# Induction charging of a device: dropping the fixed potential of the source

## 1. Premises and the two-discharge law

A packaged chip lies on a tray above a ground plane. A charged object, here a cover, is close to it. Potentials are measured from ground.

- **P1.** The device is a single conductor. The fields are electrostatic, the dielectrics are linear, and neither tray nor package holds free charge of its own.
- **P2.** The device starts neutral. It exchanges charge through two successive ground contacts and by no other path. Each contact brings it to zero potential.
- **P3.** Nothing moves during a contact. The first contact is opened before the object is removed. After removal the object has no influence on the device.
- **P4.** The object is a conductor held at the potential $V_s$ by a supply.

Let $C_m$ be the capacitance between device and object and $C_g$ that between device and ground. Both are positive. Write $C_d=C_m+C_g$. A device at potential $V$ carries the charge

$$q=C_m(V-V_s)+C_gV. \tag{1}$$

A superscript $(0)$ marks a result that rests on P4.

**Step 1: floating.** Setting $q=0$ gives

$$V_1=\frac{C_m}{C_d}\,V_s. \tag{2}$$

**Step 2: first discharge.** Setting $V=0$ gives

$$q^{(0)}=-C_mV_s. \tag{3}$$

**Step 3: removal.** The charge is trapped. With $C_{g2}$ the capacitance of the device to ground once the object is gone,

$$V_2^{(0)}=-\frac{C_mV_s}{C_{g2}}. \tag{4}$$

The first contact passes the charge $C_mV_s$ from the device to ground. The second passes the same charge back, so the two discharges have opposite polarity. Equations (2) to (4) are the two-discharge law. The assumption examined below is P4.

## 2. Where P4 enters

Step 1 uses the potential of the object before the contact. Step 2 uses its potential at the end of the contact. P4 makes these two the same number. Step 3 uses conservation of charge and inherits P4 through (3).

Let the object have potential $U$ and capacitance $C_o$ to ground. Its charge is

$$Q=C_m(U-V)+C_oU. \tag{5}$$

During the first discharge $V$ falls from $V_1$ to zero. Holding $U=V_s$ then requires

$$\Delta Q=C_mV_1,$$

and the supply has to deliver this charge.

Model the plastic cover as a perfect insulator. It departs from P4 in two ways:

- No charge reaches it from outside, so its potential changes when the device is grounded.
- No charge moves along it, so it need not be an equipotential.

## 3. The correction

Keep P1 to P3 and replace P4 by

- **P4′.** The cover consists of $N$ patches, each small enough to have a single potential $u_i$. Each patch keeps its charge $Q_i$.

Patch $i$ has capacitance $c_i$ to the device, $g_i$ to ground and $k_{ij}=k_{ji}$ to patch $j$. The totals are $\sum_i c_i=C_m$ and $\sum_i g_i=C_o$. Collect the $c_i$, $u_i$ and $Q_i$ in column vectors, and define the symmetric matrix $K$ by

$$K_{ii}=c_i+g_i+\sum_{j\ne i}k_{ij},\qquad K_{ij}=-k_{ij}\quad(i\ne j).$$

Equations (1) and (5) become

$$q=C_dV-\mathbf c^{T}\mathbf u,\qquad \mathbf Q=-\mathbf c\,V+K\mathbf u. \tag{6}$$

**Convention for $V_s$.** Let $\mathbf u_0$ be the patch potentials with the neutral device in place, before the contact. Define $V_s$ as their mean, weighted by the coupling to the device:

$$V_s=\frac{\mathbf c^{T}\mathbf u_0}{C_m}. \tag{7}$$

For an equipotential cover this is its potential.

**Step 1 again.** With $q=0$, (6) and (7) give $V_1=C_mV_s/C_d$. Equation (2) is unchanged.

**Step 2 again.** Fixed patch charges mean $\Delta\mathbf Q=0$. The second equation of (6) then ties the cover to the device:

$$\Delta\mathbf u=K^{-1}\mathbf c\,\Delta V. \tag{8}$$

Grounding makes $\Delta V=-V_1$. The first equation of (6), taken at $V=0$, gives the trapped charge

$$q_1=-\mathbf c^{T}(\mathbf u_0+\Delta\mathbf u)=-C_mV_s+\mathbf c^{T}K^{-1}\mathbf c\;V_1.$$

Insert (2) and define the dimensionless back-action parameter

$$\kappa=\frac{\mathbf c^{T}K^{-1}\mathbf c}{C_d}. \tag{9}$$

**Result.**

$$\boxed{\;q_1=-C_mV_s\,(1-\kappa),\qquad V_2=-\frac{C_mV_s}{C_{g2}}\,(1-\kappa)\;} \tag{10}$$

The first correction to (3) and (4) is the relative change $-\kappa$. No expansion was made, so no term in $\kappa^2$ follows it. The relative change does not depend on $C_{g2}$. It is the same whether the chip stays on the tray or is lifted before the second contact.

**Meaning of $\kappa$.** Put (8) into the first equation of (6):

$$\Delta q=C_f\,\Delta V,\qquad C_f=C_d-\mathbf c^{T}K^{-1}\mathbf c=(1-\kappa)\,C_d. \tag{11}$$

The capacitance that discharges is $C_f$ under P4′ and $C_d$ under P4. The weighted cover potential (7) falls from $V_s$ to $(1-\kappa)V_s$ during the contact.

## 4. Bounds on the correction

**Upper bound.** The field energy

$$E=\tfrac12\left(C_dV^2-2V\,\mathbf c^{T}\mathbf u+\mathbf u^{T}K\mathbf u\right)$$

is positive unless all potentials vanish. Taking $V=0$ shows that $K$ is positive definite. Hence $K^{-1}$ exists, and $\kappa>0$ for $\mathbf c\ne0$. Taking $\mathbf u=K^{-1}\mathbf c\,V$ gives $E=\tfrac12C_fV^2$, so $C_f>0$ and $\kappa<1$.

The correction therefore reduces the magnitude of the trapped charge and cannot reverse its sign. The two discharges keep their opposite polarity.

**An isolated conducting cover.** Join the patches, so that they share one potential $U$, and conserve their total charge. From (5),

$$\Delta U=\frac{C_m}{C_m+C_o}\,\Delta V.$$

With $\Delta V=-V_1$, the trapped charge $-C_m(V_s+\Delta U)$ has the form (10), with $\kappa$ replaced by

$$\kappa_c=\frac{C_m^2}{C_d\,(C_m+C_o)}. \tag{12}$$

**Lower bound.** Let $\mathbf e$ be the vector of ones. Then $\mathbf e^{T}\mathbf c=C_m$ and $\mathbf e^{T}K\mathbf e=C_m+C_o$. Apply the Cauchy–Schwarz inequality to $\mathbf e$ and $K^{-1}\mathbf c$, with the inner product $\mathbf x^{T}K\mathbf y$:

$$C_m^2\le(C_m+C_o)\;\mathbf c^{T}K^{-1}\mathbf c.$$

Together with the upper bound,

$$0<\kappa_c\le\kappa<1. \tag{13}$$

An insulating cover needs at least as large a correction as an isolated conducting cover with the same capacitances.

**Recovering P4.** For a conducting cover, $\kappa_c\to0$ as $C_o\to\infty$: the cover acts as its own supply.

Alternatively, tie the conducting cover to a supply at $V_s$ through a resistance $R$. Take the discharge as instantaneous at $t=0$, and keep the device grounded afterwards. Then (5) gives

$$(C_m+C_o)\,\frac{dU}{dt}=\frac{V_s-U}{R},\qquad U(0)=(1-\kappa_c)V_s.$$

The device charge is $-C_mU$. If the contact is opened at time $t$, it traps

$$q_1(t)=-C_mV_s\left(1-\kappa_c\,e^{-t/\tau}\right),\qquad \tau=R\,(C_m+C_o). \tag{14}$$

Equation (3) returns for a contact that lasts much longer than $\tau$.

## 5. Consequences for the two discharges

**Ratio of the voltages.** Dividing (10) by (2) removes $V_s$:

$$\frac{V_2}{V_1}=-\frac{C_f}{C_{g2}}=-(1-\kappa)\,\frac{C_d}{C_{g2}}. \tag{15}$$

The correction thus cannot be absorbed in a new definition of $V_s$. Using the cover potential at the end of the contact would restore the form of (3), but it would put a factor $1/(1-\kappa)$ into (2).

By linearity, $C_f$ is the capacitance of the device next to the same cover with every patch uncharged. Suppose that the uncharged cover does not disturb the field and that the chip stays where it is. Then $C_{g2}=C_f$, and

$$V_2=-V_1. \tag{16}$$

For the same capacitances the uncorrected law gives $V_2^{(0)}=-V_1/(1-\kappa)$.

**Energies.** During the first contact $V=V_1+q/C$, with $C=C_d$ under P4 and $C=C_f$ under P4′. A charge $-dq$ that leaves at potential $V$ dissipates $-V\,dq$ in the contact path. Hence

$$W_1=-\int_0^{-CV_1}\left(V_1+\frac qC\right)dq=\tfrac12CV_1^2.$$

The second contact dissipates the stored energy $W_2=q_1^2/(2C_{g2})$. Therefore

$$W_1=(1-\kappa)\,W_1^{(0)},\qquad W_2=(1-\kappa)^2\,W_2^{(0)}. \tag{17}$$

Under the conditions of (16) the two energies are equal.

## 6. Size for a chip on a tray

**Model.** All dimensions and permittivities below are assumed parameters, and the numbers that follow are those of this model. From the bottom up:

- a ground plane;
- a tray of thickness $h$ = 2 mm and relative permittivity $\varepsilon_t$ = 3;
- the device, a thin square conducting plate of side 30 mm and area $A$;
- a package layer on the device, of thickness $b$ = 1 mm and relative permittivity $\varepsilon_p$ = 4;
- an air gap $d$ = 2 mm, of relative permittivity 1;
- the cover, a thin sheet with uniform fixed charge density $\sigma$ over the device.

Take all fields normal to the plates, with no fringing and no field above the cover. The cover potential (7) is set to $V_s$ = 1000 V.

**Capacitances.** Define the equivalent air thicknesses $L_g=h/\varepsilon_t$ and $L_m=d+b/\varepsilon_p$. Then

$$C_g=\frac{\varepsilon_0A}{L_g},\qquad C_m=\frac{\varepsilon_0A}{L_m}.$$

This gives $C_g$ = 12.0 pF and $C_m$ = 3.54 pF. The chip stays on the tray when the cover is removed, so $C_{g2}=C_g$.

**Back-action.** Normal fields mean $k_{ij}=0$, so $K$ is diagonal. Patches beside the device have $c_i=0$ and drop out of (9). Patches above it have $g_i=0$, so $K_{ii}=c_i$. Then $\mathbf c^{T}K^{-1}\mathbf c=C_m$, and

$$\kappa=\frac{C_m}{C_m+C_g}=\frac{L_g}{L_g+L_m}. \tag{18}$$

The value is $\kappa$ = 0.229. Equation (11) gives $C_f=C_g=C_{g2}$, so (16) applies.

**Check by Gauss's law.** While the device floats, the displacement field has magnitude $|\sigma|$ in every layer below the cover. Hence

$$V_s=\frac{\sigma\,(L_g+L_m)}{\varepsilon_0},$$

which fixes $\sigma$ = 0.304 nC/cm². Once the device is grounded, all the flux from the cover above it ends on the device, so $q_1=-\sigma A$. This agrees with (10) and (18).

The uncorrected law gives $q^{(0)}=-\sigma A\,(1+C_m/C_g)$. Its magnitude exceeds the charge on the facing part of the cover. The excess is the charge $C_mV_1$ of Section 2, which the supply would have had to deliver.

| Quantity | Held cover (P4) | Plastic cover (P4′) |
|---|---|---|
| Floating potential $V_1$ (V) | 229 | 229 |
| Cover potential at the end of the first contact (V) | 1000 | 771 |
| Trapped charge (nC) | −3.54 | −2.73 |
| Potential after removal (V) | −296 | −229 |
| Energy of the first discharge (nJ) | 405 | 312 |
| Energy of the second discharge (nJ) | 525 | 312 |

The correction lowers the magnitudes of the trapped charge and of the second voltage by 22.9 %. It lowers the first energy by the same fraction and the second energy by 40.5 %. Measured against the corrected value, (4) overstates the second voltage by $\kappa/(1-\kappa)=C_m/C_g$, or 29.6 %.

**Comparison with a metal cover.** Replace the plastic by an isolated square conducting sheet at the same height, with an assumed side of 150 mm and area $A_c$. Beside the device the sheet faces the ground plane through the tray and an air layer of thickness $b+d$:

$$C_o=\frac{\varepsilon_0\,(A_c-A)}{L_g+b+d}.$$

This gives $C_o$ = 52.2 pF and, from (12), $\kappa_c$ = 0.0145. The correction for the plastic is larger by the factor $\kappa/\kappa_c=1+C_o/C_m$ = 15.7. The metal draws charge from its whole area to the region above the chip, so a larger sheet has a smaller $\kappa_c$. For the plastic, the area beside the chip does not enter (18).

**Dependence on the gap.** At the same $V_s$ for each gap, the two predictions are

$$V_2^{(0)}=-V_s\,\frac{L_g}{L_m},\qquad V_2=-V_s\,\frac{L_g}{L_g+L_m}.$$

| $d$ (mm) | $\kappa$ | $V_2^{(0)}$ (V) | $V_2$ (V) |
|---|---|---|---|
| 0.25 | 0.571 | -1333 | -571 |
| 1 | 0.348 | -533 | -348 |
| 2 | 0.229 | -296 | -229 |
| 4 | 0.136 | -157 | -136 |

For $L_m<L_g$, that is for gaps below 0.417 mm, the uncorrected law predicts a second voltage larger in magnitude than $V_s$. The corrected voltage is $V_2=-\kappa V_s$ in this model, and by (13) its magnitude stays below that of $V_s$ at every gap.

The two predictions draw apart as the gap closes: the curve for the held cover crosses $V_s$ at $d$ = 0.417 mm, while that for the plastic cover stays below it. The figure shows the magnitude of the potential after removal against $d$, for the model tray and package and with $V_s$ = 1000 V at each gap. The isolated metal cover of side 150 mm lies between the two, as (13) requires, and close to the held cover.

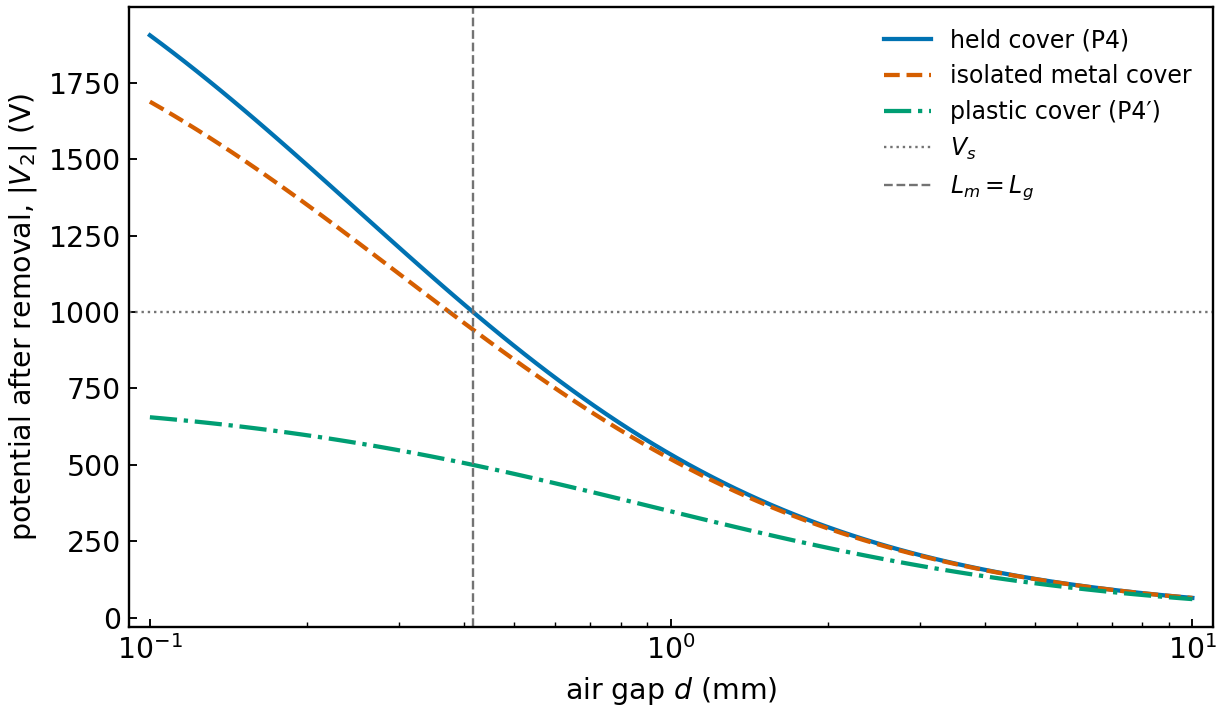

By (18), the correction is below one tenth when $L_m>9L_g$. For the model tray and package this requires a gap of more than 5.75 mm.